\section*{Interstitials stored in a population of Frank loops: limits and scaling}

\subsection*{1. Premises and result}

Convention: $N$ is the number of loops per wafer area, $R$ the loop radius, $a$ the cubic lattice parameter, $Q$ the number of stored interstitials per wafer area. Each loop is a flat circular disc of one extra $\{111\}$ double layer, with Burgers vector of length $b=a/\sqrt3$ normal to the disc.

A $\{111\}$ plane of one fcc sublattice has one atom per cell of area $\sqrt3a^2/4$. The double layer has two such planes, so its areal density is
\begin{equation}
\sigma=\frac{2}{\sqrt3\,a^2/4}=\frac{8}{\sqrt3\,a^2}=\frac{8}{a^3}\,b .
\label{sigma}
\end{equation}
The last form is a check: bulk atomic density times inserted thickness.

Place the disc centre at random, uniformly over a cell of the plane. Each of the two atoms in the cell, with its periodic copies, contributes the disc area divided by the cell area to the mean count. The mean count per loop and the stored density are therefore
\begin{equation}
n=\pi\sigma R^2=\frac{8\pi}{\sqrt3}\frac{R^2}{a^2},\qquad
Q=\frac{8\pi N\langle R^2\rangle}{\sqrt3\,a^2}.
\label{Q}
\end{equation}

\subsection*{2. Dimensional analysis}

For equal radii, $Q,N,R,a$ contain one dimension, length. Three independent groups remain:
\begin{equation}
Qa^2=F\!\left(Na^2,\frac Ra\right).
\end{equation}
Contributions of separate loops add, so $F=Na^2\,g(R/a)$. Equation (\ref{Q}) fixes $g(x)=8\pi x^2/\sqrt3$. Consequences:
\begin{itemize}
\item $Q\propto N$ at fixed $R$ and $a$; $Q\propto R^2$ at fixed $N$ and $a$.
\item At fixed $Q$ and $a$, $R\propto N^{-1/2}$: one quarter of the loops with twice the radius store the same amount.
\item At fixed $N$ and $R$, replacing $a$ by $a(1+\epsilon)$ multiplies $Q$ by $(1+\epsilon)^{-2}=1-2\epsilon+O(\epsilon^2)$.
\end{itemize}

\subsection*{3. Small and large $R/a$: atomic discreteness}

Take the two planes of the double layer as the closely spaced pair. Projected on the disc, their atoms form a honeycomb with neighbour distance $d=a/\sqrt6$. The region nearest to one atom is an equilateral triangle of area $1/\sigma$ whose corners lie at distance $d$ from the atom.

\textbf{Large $R/a$.} Let $m$ be the count in one particular disc. The triangles of its $m$ atoms fit inside a disc of radius $R+d$, and for $R>d$ they cover a disc of radius $R-d$. Comparing areas,
\begin{equation}
\left(1-\frac dR\right)^2\le\frac mn\le\left(1+\frac dR\right)^2 .
\label{bound}
\end{equation}
The relative deviation from the mean is thus bounded by $2d/R+d^2/R^2$, with leading term $2a/(\sqrt6R)$.

\textbf{Small $R/a$.} For $R<d/2$ two atoms cannot lie in the same disc. The count is 1 with probability $n$ and 0 otherwise, so its variance is $n(1-n)$ and its relative scatter is
\begin{equation}
\sqrt{\frac{1-n}{n}}=\frac1{\sqrt n}\left(1-\frac n2+O(n^2)\right),\qquad
\frac1{\sqrt n}=\left(\frac{\sqrt3}{8\pi}\right)^{1/2}\frac aR .
\end{equation}

\textbf{Boundaries.} The zero-or-one regime ends at $R=d/2$; the leading bound $2d/R$ falls to one at $R=2d$. Since $d\propto a$, large $a$ at fixed $R$ is the small-$R/a$ regime, and small $a$ is the large one.

\subsection*{4. Small and large spread of radii}

Let $\bar R$ be the mean radius, $s$ its standard deviation and $v=s/\bar R$. From the definition of variance,
\begin{equation}
\langle R^2\rangle=\bar R^2(1+v^2)=s^2\left(1+\frac1{v^2}\right).
\end{equation}
For $v\ll1$ the mean radius sets $Q$, with relative correction $v^2$. For $v\gg1$ the spread sets $Q$, with relative correction $v^{-2}$. The two leading terms meet at $v=1$. A gamma distribution of shape $1/v^2$ realises every $v>0$ with positive radii.

\subsection*{5. Small and large $N$: overlap in projection}

Let the wafer normal be $[001]$. Every $\{111\}$ normal makes an angle of cosine $1/\sqrt3$ with it, so a loop of radius $R$ projects onto an area $\pi R^2/\sqrt3$. Let the projected centres be a Poisson process, with depths such that the loops do not intersect. The mean number of loops above a point is
\begin{equation}
\phi=\frac{\pi NR^2}{\sqrt3},\qquad Q=\sqrt3\,\sigma\phi .
\end{equation}
The covered area fraction is $A=1-e^{-\phi}$. A reading $Q_A=\sqrt3\,\sigma A$ that ignores overlap gives
\begin{equation}
\frac{Q_A}{Q}=\frac{1-e^{-\phi}}{\phi}=
\begin{cases}
1-\phi/2+O(\phi^2), & \phi\ll1,\\
\phi^{-1}(1-e^{-\phi}), & \phi\gg1 .
\end{cases}
\end{equation}
$Q$ stays linear in $N$, while $Q_A$ saturates at $\sqrt3\,\sigma$. The leading forms $1$ and $1/\phi$ meet at $\phi=1$, that is at $N_c=\sqrt3/(\pi R^2)$, or at $R_c=(\sqrt3/\pi N)^{1/2}$ for fixed $N$.

\subsection*{6. Upper limit from a finite supply}

Let $S$ interstitials per area be available and conserved. Then $Q\le S$, which bounds the radius at fixed $N$ and the density at fixed $R$:
\begin{equation}
R_S=\left(\frac{S}{\pi\sigma N}\right)^{1/2},\qquad N_S=\frac{S}{\pi\sigma R^2}.
\end{equation}
With $x=R/R_S$, the fraction outside the loops is
\begin{equation}
1-\frac QS=1-x^2=2(1-x)-(1-x)^2 .
\end{equation}
For small $x$ the loops take the fraction $x^2$. Near $x=1$ the remainder vanishes linearly in $1-x$. Loops and remainder are equal at $x=1/\sqrt2$.

\subsection*{7. Numbers}

Model of silicon: a diamond lattice with assumed $a=0.54$ nm. Given: $N=10^{11}\ \mathrm{cm^{-2}}$ and equal radii $R=4$ nm. Then
\begin{equation}
\sigma=1.58 \times 10^{15}\ \mathrm{cm^{-2}},\qquad n=796,\qquad
Q=7.96 \times 10^{13}\ \mathrm{cm^{-2}} .
\end{equation}

\begin{itemize}
\item \textbf{Discreteness.} A direct count in a disc centred on an atom gives $m=793$. The bound on the relative deviation from $n$ is $11.3\,\%$.
\item \textbf{Spread.} With an assumed $v=0.3$ about the same mean radius, $Q$ rises by $9\,\%$ to $8.68 \times 10^{13}\ \mathrm{cm^{-2}}$.
\item \textbf{Overlap.} $\phi=0.0290$; ignoring overlap lowers the reading by $1.44\,\%$.
\item \textbf{Supply.} With an assumed $S=2 \times 10^{14}\ \mathrm{cm^{-2}}$, equal loops hold $39.8\,\%$ of the supply, less than half.
\end{itemize}

Boundaries in the model:

\begin{center}
\begin{tabular}{lll}
Boundary & Expression & Value\\ \hline
End of zero-or-one count & $R=d/2$ & $0.110$ nm\\
Leading count bound equals one & $R=2d$ & $0.441$ nm\\
Supply exhausted, fixed $N$ & $R=R_S$ & $6.34$ nm\\
Overlap crossover, fixed $N$ & $R=R_c$ & $23.5$ nm\\
Supply exhausted, fixed $R$ & $N=N_S$ & $2.51 \times 10^{11}\ \mathrm{cm^{-2}}$\\
Overlap crossover, fixed $R$ & $N=N_c$ & $3.45 \times 10^{12}\ \mathrm{cm^{-2}}$
\end{tabular}
\end{center}

The given radius lies above both discreteness boundaries and below $R_S$ and $R_c$. Since $N_S<N_c$, raising $N$ at this radius exhausts the assumed supply before it reaches the overlap crossover.

This order of the two limits as $N$ is raised appears when $Q$ and the reading $Q_A$ are plotted against $N$ at fixed $R=4$ nm and $a=0.54$ nm, with the supply $S=2 \times 10^{14}\ \mathrm{cm^{-2}}$ marked. The line $Q$ crosses $S$ at $N_S$, where $Q_A$ still lies close to it, and crosses the saturation value $\sqrt3\,\sigma$ only at $N_c$, where $Q_A$ bends away. Beyond $N_S$ the curves continue the formulas without the supply limit.

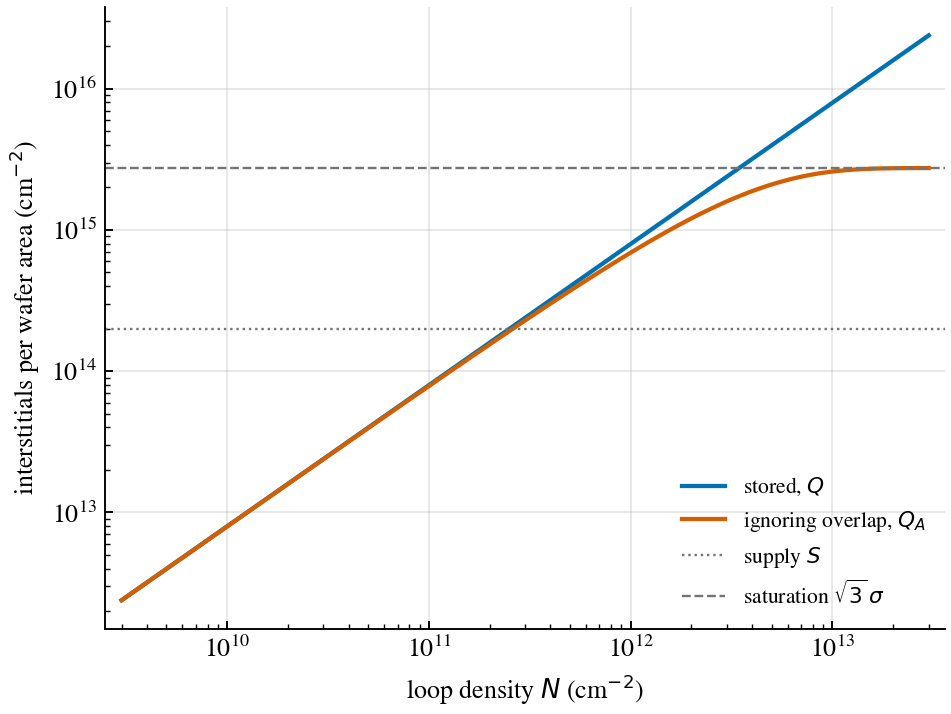

